# Weisz limit on charged adsorption

An acceptor molecule that sticks to an n-type oxide and takes one electron leaves a positive donor behind. The positive donors lie at a depth, so each transfer bends the bands further. If the band bending can't exceed $V_s$, the areal density of singly charged adsorbates can't exceed

$$N_s=\sqrt{\frac{2\varepsilon N_d V_s}{e}} .$$

Here $N_d$ is the donor density, $\varepsilon=\varepsilon_r\varepsilon_0$ is the absolute permittivity of the oxide, and $e>0$ is the elementary charge. $V_s$ is in volts, so the matching energy is $eV_s$. This page derives the limit twice: once by solving Poisson's equation for a depleted layer, and once by an inequality that needs no such solution.

## Conventions and model system

The oxide fills $x>0$ and its surface is at $x=0$. The potential $\phi(x)$ is zero in the neutral interior. The adsorbates carry the charge $-eN$ per area at $x=0$, where $N$ is their areal density. The band bending is

$$V=\phi(\infty)-\phi(0)=-\phi(0),$$

which is positive for upward bending. Electron energies at the surface are then higher than in the interior by $eV$.

With fully ionised, singly charged donors and $n(x)$ electrons per volume, the charge density is $\rho=e(N_d-n)$. There is no field outside the oxide, so by Gauss's law the whole arrangement is neutral:

$$\int_0^\infty \rho\,dx=eN .$$

The numbers on this page belong to a model n-type oxide. It stands in for In$_2$O$_3$ under NO$_2$, with the gas molecule modelled as an acceptor of one electron. The parameters marked "assumed" are round model values, so the results are the model's and not measured properties of either substance.

| Quantity | Value | Status |
|---|---|---|
| Donor density $N_d$ | 10¹⁸ cm⁻³ | given |
| Relative permittivity $\varepsilon_r$ | 9 | assumed |
| Largest band bending $V_s$ | 0.8 V | assumed |
| Adsorption sites per area | 5 × 10¹⁴ cm⁻² | assumed |

The limit for this model is $N_s=$ 2.82 × 10¹² cm⁻². If one adsorbate on every site counts as a monolayer, this is 0.56 percent of a monolayer.

### What sets the largest band bending

A simple model gives $V_s$ a meaning. Let each adsorbate have one acceptor level, and let this level lie $eV_s$ below the Fermi level of the interior when the bands are flat. The level sits at $x=0$ and follows the local electrostatic energy, so band bending raises it by $eV$. Moving an electron from the interior Fermi level to the adsorbate then releases

$$e(V_s-V).$$

At zero temperature, transfer goes on while this energy is positive and stops at $V=V_s$. Both derivations below take $V\le V_s$ as their premise; neither depends on how $V_s$ arises.

## Route 1: solve Poisson's equation for a depleted layer

**Step 1: choose the charge density.** Assume that all electrons have left a layer of width $W$, and that the oxide beyond it is neutral:

$$\rho(x)=\begin{cases}eN_d, & 0<x<W\\ 0, & x>W.\end{cases}$$

**Step 2: balance the charge.** Neutrality gives

$$eN=eN_dW,\qquad\text{so}\qquad W=\frac{N}{N_d}.$$

Each charged adsorbate has one uncovered donor as its partner.

**Step 3: find the field.** In the layer, Poisson's equation reads

$$\frac{d^2\phi}{dx^2}=-\frac{eN_d}{\varepsilon}.$$

The neutral interior has no field. There is no sheet charge at $x=W$, so the field is continuous there and $\phi'(W)=0$. One integration from $x$ to $W$ gives

$$\phi'(x)=\frac{eN_d}{\varepsilon}(W-x).$$

The field $-\phi'$ points towards the surface, from the positive donors to the negative adsorbates. At $x=0$ its magnitude is $eN_dW/\varepsilon=eN/\varepsilon$, which agrees with Gauss's law applied to the adsorbed charge.

**Step 4: find the band bending.** A second integration with $\phi(W)=0$ gives

$$\phi(x)=-\frac{eN_d}{2\varepsilon}(W-x)^2.$$

Hence

$$V=-\phi(0)=\frac{eN_dW^2}{2\varepsilon}.$$

**Step 5: remove the width.** With $W=N/N_d$,

$$V(N)=\frac{eN^2}{2\varepsilon N_d}.$$

The band bending grows as the square of the adsorbed charge. One factor of $N$ counts the charges, and the other comes from the growing depth of the donors that supply them. The slope shows the same thing:

$$\frac{dV}{dN}=\frac{eN}{\varepsilon N_d}=\frac{eW}{\varepsilon}.$$

A further charge therefore adds the voltage of a plate capacitor of thickness $W$, and this thickness increases during charging.

**Step 6: apply the cap.** Since $V(N)$ increases with $N$, the condition $V\le V_s$ is equivalent to $N\le N_s$, where $V(N_s)=V_s$. Solving for $N_s$ gives

$$\boxed{N_s=\sqrt{\frac{2\varepsilon N_dV_s}{e}}}$$

The depletion width at the limit is

$$W_s=\frac{N_s}{N_d}=\sqrt{\frac{2\varepsilon V_s}{eN_d}}.$$

In the model oxide $W_s=$ 28.2 nm, and the surface field has the magnitude $eN_s/\varepsilon=2V_s/W_s=$ 0.0567 V/nm.

Step 6 is shown here as a plot of the band bending $V(N)$ for the model oxide, with $N_d=$ 10¹⁸ cm⁻³ and $\varepsilon_r=$ 9 held fixed. The parabola meets the cap $V_s=$ 0.8 V at $N_s=$ 2.82 × 10¹² cm⁻², and the part of the curve to the right of this crossing is excluded.

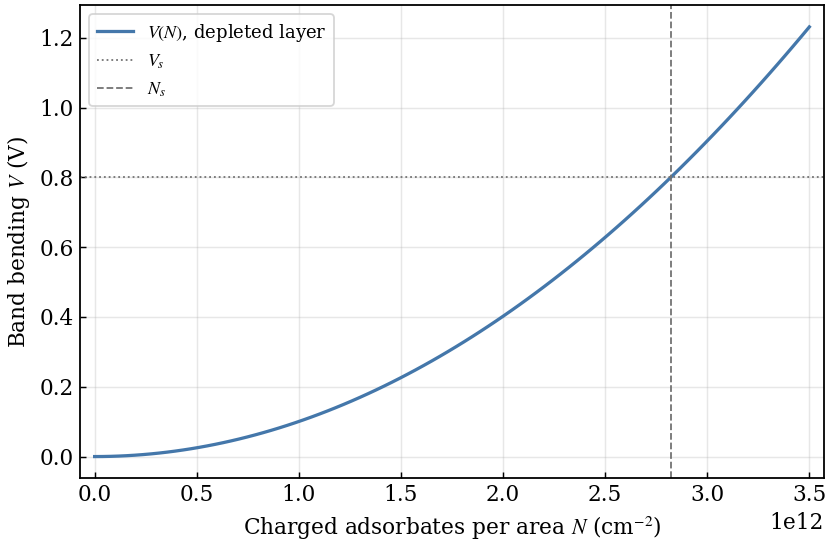

### The same stopping point from the energy

The acceptor-level model allows a check of Step 6. Add up the energy released per area while the charge grows from zero to $N$:

$$G(N)=\int_0^N e\left[V_s-V(N')\right]dN'
=eV_sN-\frac{e^2N^3}{6\varepsilon N_d}.$$

Its derivative is $e[V_s-V(N)]$. This is positive below $N_s$ and negative above it, so $G$ has its maximum at $N_s$. The energy released up to that point is

$$G(N_s)=\frac{2}{3}\,eV_sN_s .$$

The first electron releases $eV_s$ and the last releases nothing. The mean over all transfers is two thirds of $eV_s$.

## Route 2: bound the band bending from below

This route doesn't choose a charge profile. It asks which profile holds a given charge $N$ at the smallest cost in band bending. If even that profile reaches $V_s$, no other profile can hold more charge.

**Step 1: build the voltage from capacitors.** Cut the positive charge in the oxide into thin slices. The slice at depth $x$ carries $\rho\,dx$ per area. Pair it with an equal negative charge at the surface. The pair is a plate capacitor of thickness $x$: the field between its plates has the magnitude $\rho\,dx/\varepsilon$, and the field outside them is zero. It therefore adds

$$dV=\frac{x\,\rho(x)\,dx}{\varepsilon}$$

to the potential difference between interior and surface. By neutrality, the negative partners of all slices add up to the adsorbed charge. Superposition then gives

$$V=\frac{1}{\varepsilon}\int_0^\infty x\,\rho(x)\,dx .$$

Charge at a greater depth costs more band bending.

**Step 2: limit the charge density.** Let the electron density lie between zero and the donor density, $0\le n\le N_d$. Then

$$0\le\rho(x)\le eN_d .$$

The upper bound expresses that a volume from which all electrons have gone has no further electrons to give.

**Step 3: compare with a box.** Define the length $w=N/N_d$ and the comparison profile

$$\rho_b(x)=\begin{cases}eN_d, & 0<x<w\\ 0, & x>w.\end{cases}$$

It holds the same total charge $eN$ as $\rho$. Now consider

$$J=\int_0^\infty (x-w)\left[\rho(x)-\rho_b(x)\right]dx .$$

The sign of the integrand follows from Step 2:

- For $x<w$, the first factor is negative. The second is $\rho-eN_d\le0$. The product is zero or positive.
- For $x>w$, the first factor is positive. The second is $\rho\ge0$. The product is again zero or positive.

So $J\ge0$. The term with the constant $w$ drops out of $J$, because both profiles hold the same total charge. What remains is

$$\int_0^\infty x\,\rho\,dx\;\ge\;\int_0^\infty x\,\rho_b\,dx
=eN_d\int_0^w x\,dx=\frac{eN_dw^2}{2}=\frac{eN^2}{2N_d}.$$

**Step 4: apply the cap.** Divide by $\varepsilon$ and use $V\le V_s$:

$$\frac{eN^2}{2\varepsilon N_d}\le V\le V_s .$$

Solving for $N$ gives

$$\boxed{N\le\sqrt{\frac{2\varepsilon N_dV_s}{e}}=N_s}$$

**Step 5: show that the bound can be reached.** Equality in Step 3 requires $J=0$. Since the integrand is nowhere negative, $\rho$ must then equal $\rho_b$ apart from a set of depths with zero total length. The box itself satisfies Step 2, and with $V=V_s$ it holds exactly $N_s$. Full depletion with a sharp edge is thus the best arrangement, and this route finds it as a result instead of assuming it.

### Two profiles that stay below the limit

**A soft edge.** Let $\rho=eN_d$ up to a depth $a$, followed by a tail $eN_d\,e^{-(x-a)/\lambda}$. The total charge gives $N=N_d(a+\lambda)$. The capacitor formula gives

$$V=\frac{eN_d}{\varepsilon}\left[\frac{a^2}{2}+a\lambda+\lambda^2\right]
=\frac{eN_d}{2\varepsilon}\left[(a+\lambda)^2+\lambda^2\right].$$

Setting $V=V_s=eN_dW_s^2/(2\varepsilon)$ leads to

$$N=N_d\sqrt{W_s^2-\lambda^2}=N_s\sqrt{1-\frac{\lambda^2}{W_s^2}} .$$

This holds for $a\ge0$, which means $\lambda\le W_s/\sqrt2$. With an assumed tail length of 5 nm, the model oxide holds 2.78 × 10¹² cm⁻², or 98.4 percent of the limit. The tail puts some positive charge deeper than the box would, and this uses up band bending.

**A linear ramp.** Let $\rho=eN_d(1-x/b)$ up to $x=b$ and zero beyond. Then $N=N_db/2$ and

$$V=\frac{eN_db^2}{6\varepsilon}=\frac{4}{3}\,\frac{eN^2}{2\varepsilon N_d}.$$

At $V=V_s$ this profile holds $N=\tfrac{\sqrt3}{2}N_s$, whatever the values of $N_d$, $\varepsilon$ and $V_s$.

## What each route assumes

Both routes share these premises:

- Charge and potential depend on depth alone. The adsorbed charge is treated as a uniform sheet at $x=0$.
- The permittivity is the same at all depths and doesn't depend on the field.
- Donors are singly charged, and holes or other positive charges are absent.
- No field enters from outside, for example from a gate.
- The adsorbates carry all the surface charge, one electron each.
- The band bending doesn't exceed $V_s$.
- The oxide is thick enough to contain the charge profile and a neutral interior.

They differ in what they ask of the electrons and donors:

| | Route 1 | Route 2 |
|---|---|---|
| Electron density | zero up to $W$, equal to $N_d$ beyond | any profile with $0\le n\le N_d$ and a finite $V$ |
| Donor density | uniform | at most $N_d$ for the inequality; equal to $N_d$ down to $W_s$ for the limit to be reached |
| Method | Poisson's equation with conditions at $x=W$ | superposition and an inequality |
| Outcome | $N$ for every $V$ | largest $N$ for a given $V$ |

The donor entry for Route 2 follows from its Steps 2 and 5. If the donor density varies with depth but stays below a value $N_{\max}$, and $0\le n\le N_d(x)$, then $0\le\rho\le eN_{\max}$. The proof goes through with $N_{\max}$ in place of $N_d$.

Two of the shared premises are easy to relax:

- **Other negative surface charge.** If surface states hold $M$ further electrons per area, neutrality contains $N+M$ in place of $N$. The limit then reads $N+M\le N_s$, which leaves less room for adsorbates.
- **Adsorbates with charge $-ze$.** Neutrality contains $zN$, so the limit on their number is $N_s/z$.

Neutral adsorbates don't enter the charge balance, so neither route limits their number.

## What the limit means for a thin film

Take a film of thickness $d$ whose back face carries no charge and passes no field. Before adsorption it holds $N_dd$ electrons per area. Each charged adsorbate removes one of them. If $d>W_s$, the fraction removed at the limit is

$$\frac{N_s}{N_dd}=\frac{W_s}{d}.$$

For a model film of 50 nm this is 56.4 percent. If the mobility is uniform and stays unchanged, the sheet conductance falls by the same fraction. The coverage that causes this change is the 0.56 percent of a monolayer found above.

If $d<W_s$, the film runs out of electrons before the band bending reaches $V_s$. Neutrality then sets the lower cap

$$N\le N_dd .$$

At this cap the potential drop across the film is $eN_dd^2/(2\varepsilon)$. A model film of 10 nm reaches it with 1.00 × 10¹² cm⁻² charged adsorbates and a drop of 0.101 V.

The donor density therefore acts differently in the two cases. At fixed $V_s$, four times as many donors double the limit in a thick film, where $N_s\propto\sqrt{N_d}$. In a film that stays thinner than $W_s$ at both donor densities, they raise the cap fourfold.